**The p-d π bands of a cubic d⁰ perovskite oxide**

**Premises and conventions**

The crystal ABO₃ is simple cubic with lattice constant a. A transition-metal atom B sits at the origin of each cell. The three oxygen atoms of the cell, named O_x, O_y and O_z, sit at distance a/2 from B along +x, +y and +z. The model rests on these premises:

1. The basis consists of orthonormal orbitals with the symmetry of atomic orbitals: the five d orbitals of B and the three p orbitals of each oxygen. A-site orbitals are left out.
2. The Hamiltonian H has on-site terms and hopping between nearest B and O neighbours. All other hopping is set to zero.
3. Spin-orbit coupling is left out, so each orbital state holds two electrons.
4. The orbitals d_xy, d_yz and d_zx have the on-site energy Ed. The oxygen p orbitals perpendicular to their B–O–B line, called π orbitals, have the on-site energy Ep. The difference Δ = Ed − Ep is positive.

The text treats the bands built from these d orbitals and the π orbitals. The words gap and band edge refer to this set of bands.

**Which orbitals couple**

Consider the bond from B to O_x. The planes y = 0 and z = 0 contain it and are mirror planes of the crystal. A matrix element of H between two orbitals on this bond vanishes unless both have the same parity under each reflection. The parities under (y → −y, z → −z) are:

d_xy: (−, +)
d_zx: (+, −)
d_yz: (−, −)
the other two d orbitals: (+, +)
p_x: (+, +)
p_y: (−, +)
p_z: (+, −)

On this bond d_xy therefore couples to p_y alone, d_zx couples to p_z alone, and d_yz couples to nothing. The same parities forbid on-site mixing of d_xy with any other d orbital, and of the three p orbitals of O_x with each other.

Cyclic exchange of the axes gives the rules for the other bonds. The π orbitals and the three d orbitals fall into three closed sets:

xy set: d_xy, p_y on O_x, p_x on O_y
yz set: d_yz, p_z on O_y, p_y on O_z
zx set: d_zx, p_x on O_z, p_z on O_x

Each set has three orbitals per cell, and cyclic exchange of the axes turns one set into the next. It is enough to solve the xy set.

Let V be the matrix element of H between d_xy at the origin and p_y at (a/2, 0, 0). Inversion through B leaves d_xy unchanged, moves the oxygen site to (−a/2, 0, 0) and reverses the sign of p_y. The matrix element to p_y at (−a/2, 0, 0) is therefore −V. Reflection that exchanges x and y leaves d_xy unchanged and turns p_y on O_x into p_x on O_y. The elements to p_x at (0, ±a/2, 0) are therefore ±V. With real orbitals V is real. Reversing the sign of all p orbitals reverses the sign of V, so V > 0 can be chosen for nonzero hopping.

**The Bloch Hamiltonian**

For N cells with periodic boundary conditions, define Bloch sums whose phases contain the actual orbital positions r:

|φ, k⟩ = N^(−1/2) Σ_r exp(ik·r) |φ, r⟩.

The element between the d_xy sum and the p_y sum collects the two oxygen neighbours along x:

⟨d, k|H|p_y, k⟩ = V exp(ik_x a/2) − V exp(−ik_x a/2) = 2iV s_x,

where s_x = sin(k_x a/2). The two neighbours along y give 2iV s_y in the same way, with s_y = sin(k_y a/2). In the order d_xy, p_y on O_x, p_x on O_y, the Hamiltonian is

H(k) =
[ Ed, 2iV s_x, 2iV s_y ]
[ −2iV s_x, Ep, 0 ]
[ −2iV s_y, 0, Ep ].  (1)

The component k_z is absent, because d_xy does not couple to O_z.

**The three bands**

Write S = s_x² + s_y², so that 0 ≤ S ≤ 2. Expansion of the determinant along the first row gives

det[H(k) − E] = (Ep − E)[(Ed − E)(Ep − E) − 4V²S].  (2)

The first factor gives a band at E = Ep for every k. For S > 0 its eigenvector is proportional to (0, s_y, −s_x). It has no d component, because the contributions of the two p orbitals to the first row of (1) cancel. This is the nonbonding band.

The second factor gives

(E − Ed)(E − Ep) = 4V²S.  (3)

Solving this quadratic equation yields the band pair

E± = (Ed + Ep)/2 ± √[(Ed − Ep)²/4 + 4V²(sin²(k_x a/2) + sin²(k_y a/2))].  (4)

The square root is at least Δ/2. Hence E₊ ≥ Ed and E₋ ≤ Ep, with equality in both when S = 0.

The yz and zx sets give the same bands with (k_x, k_y) replaced by (k_y, k_z) and (k_z, k_x). Altogether there are nine bands: three upper bands, three nonbonding bands and three lower bands.

In the d⁰ configuration the six π orbitals per cell supply twelve electrons and the d orbitals supply none. The nonbonding and lower bands hold exactly these twelve electrons. They are full, and the upper bands are empty. The highest filled energy is Ep, the lowest empty energy is Ed, and the gap is Δ.

**Orbital character and location of the edge**

For the upper band, set the d amplitude equal to 1 before normalization. The second and third rows of the eigenvalue equation give the p amplitudes

−2iV s_x/(E₊ − Ep) and −2iV s_y/(E₊ − Ep).

The d weight of the normalized state is therefore

w_d = 1/[1 + 4V²S/(E₊ − Ep)²].

Let r = √(Δ²/4 + 4V²S) and u = E₊ − Ep = r + Δ/2. Since 4V²S = r² − Δ²/4 = u(r − Δ/2), it follows that w_d = u²/(u² + 4V²S) = u/(2r), or

w_d = ½[1 + Δ/√(Δ² + 16V²S)].  (5)

At Γ, where k = 0, S vanishes and w_d = 1. The conduction edge at Γ is a pure d state at energy Ed. The three sets meet there, so the edge is threefold degenerate without spin and sixfold degenerate with spin.

Equation (4) shows that E₊ increases with S. The xy band therefore has its minimum wherever k_x = k_y = 0, for every k_z. This is the whole line from Γ to the zone face along z, and the state is purely d all along it. The yz and zx bands have their minima along the k_x and k_y axes. The three lines cross at Γ.

The maximum of E₊ lies at S = 2, where k_x and k_y both equal π/a. The width of the upper band is

W = √(Δ²/4 + 8V²) − Δ/2.  (6)

**The in-plane mass**

For small S the square root in (4) expands as

√(Δ²/4 + 4V²S) = Δ/2 + 4V²S/Δ + O(S²).

For small k_x and k_y, S = a²(k_x² + k_y²)/4 plus terms of fourth order. Hence

E₊ = Ed + V²a²(k_x² + k_y²)/Δ + terms of fourth order.

Comparison with Ed + ½ħ²(k_x² + k_y²)/m gives the in-plane effective mass

m = ħ²(Ed − Ep)/(2V²a²).  (7)

The inverse mass along z is zero, because E₊ does not depend on k_z. For motion along x, the xy and zx bands each have the mass m, and the yz band has zero inverse mass.

**Density of states at the edge**

Let ε be a small energy above Ed. In the xy band, the states below Ed + ε fill a cylinder of radius k_ε = √(2mε)/ħ and length 2π/a in reciprocal space. To leading order in ε, their number per volume and spin is

πk_ε²(2π/a)/(2π)³ = mε/(2πħ²a).

Three bands and two spin directions multiply this by 6. Differentiation with respect to ε, followed by substitution of (7), gives the density of states just above the edge:

g = 3m/(πħ²a) = 3Δ/(2πV²a³).  (8)

Below the edge, inside the gap, g is zero. The density of states therefore rises in a step of height g.

**Decay inside the gap**

Let an oxide film have its normal along x, and let the energy satisfy Ep < E < Ed. In the interior of the film the Schrödinger equation of the xy set is a difference equation along x. Denote the d amplitude in layer n by D_n, the amplitude of p_y between layers n and n + 1 by P_(n+1/2), and the amplitude of p_x on O_y in layer n by Q_n. The in-plane wave number k_y is real. The equations are

(E − Ed)D_n = V[P_(n+1/2) − P_(n−1/2)] + 2iV s_y Q_n,
(E − Ep)P_(n+1/2) = V(D_n − D_(n+1)),
(E − Ep)Q_n = −2iV s_y D_n.

Elimination of P and Q gives

(E − Ed)(E − Ep)D_n = V²[2D_n − D_(n+1) − D_(n−1)] + 4V²s_y² D_n.

For a decaying solution D_n = exp(−κna), the bracket equals [2 − 2cosh(κa)]D_n = −4D_n sinh²(κa/2). Therefore

sinh²(κa/2) = (Ed − E)(E − Ep)/(4V²) + sin²(k_y a/2).  (9)

The slowest decay at given E occurs at k_y = 0. There κ tends to zero at both edges of the gap. It is largest where the product (Ed − E)(E − Ep) is largest, which is at midgap, where the product equals Δ²/4:

κ_mid = (2/a) arsinh(¼Δ/V).  (10)

The zx set gives the same result with k_z in place of k_y. In the yz set, E₊ and E₋ depend on k_y and k_z alone, and real values of these put no energy inside the gap. That set has no decaying solution along x.

Continuing the parabola with mass m down to midgap gives a different constant. Setting ½ħ²κ_par²/m = Δ/2 and using (7) leads to

κ_par = √(mΔ)/ħ = Δ/(aV√2).  (11)

With v = ¼Δ/V, the ratio is κ_par/κ_mid = v√2/arsinh v. Since arsinh v < v for v > 0, this ratio exceeds √2. Within the model, the edge mass alone overestimates the midgap decay constant by more than this factor.

**Numerical illustration: a model of cubic BaTiO₃**

Above the Curie point the crystal is taken as cubic, as the derivation requires. The lattice constant of the model is assumed to be that of a cube with the volume of the tetragonal cell. The compiled values for the tetragonal phase at 300 K are a_t = 3.994 Å and c_t = 4.034 Å (Wikipedia). They give

a = (a_t² c_t)^(1/3) = 4.007 Å.

The energy difference Δ = 3 eV and the hopping V = 1 eV are assumed model parameters. The results below are therefore those of the model.

Equation (7) gives the in-plane mass

m = 0.712 m_e,

where m_e is the free-electron mass. Equation (6) gives an upper-band width W = 1.70 eV. Equation (8) gives a density-of-states step g a³ = 1.43 states per eV and cell, with both spins counted.

The energies of the xy pair, measured from Ep, and the d weight of its upper band follow from (4) and (5). The points are given as (k_x, k_y) at any k_z:

| Point | S | E₋ − Ep (eV) | E₊ − Ep (eV) | w_d |
|---|---|---|---|---|
| (0, 0) | 0 | 0 | 3 | 1 |
| (π/a, 0) | 1 | −1 | 4 | 0.800 |
| (π/a, π/a) | 2 | −1.70 | 4.70 | 0.734 |

For a film with its normal along x, equation (10) gives κ_mid = 3.46 nm⁻¹ at midgap and k_y = 0. The amplitude changes by the factor exp(−κ_mid a) = 0.250 from one cell to the next. The continued parabola of (11) gives κ_par = 5.29 nm⁻¹, which is 1.53 times κ_mid.

The continuation of the edge parabola into the gap is compared with the full decay constant of (9) at k_y = 0, for Δ = 3 eV, V = 1 eV and a = 4.007 Å. The two curves merge at the upper edge, E = Ed. Deeper in the gap the parabola keeps rising, while the full result peaks at midgap and returns to zero at E = Ep.

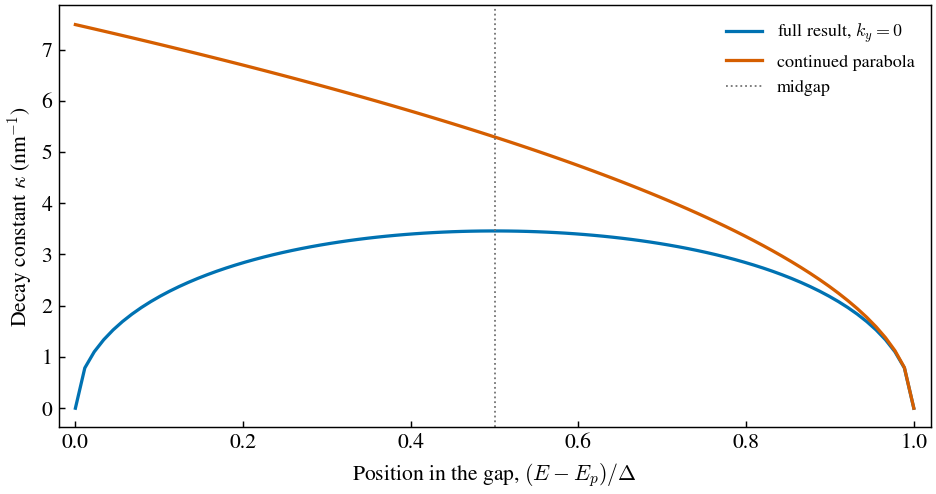

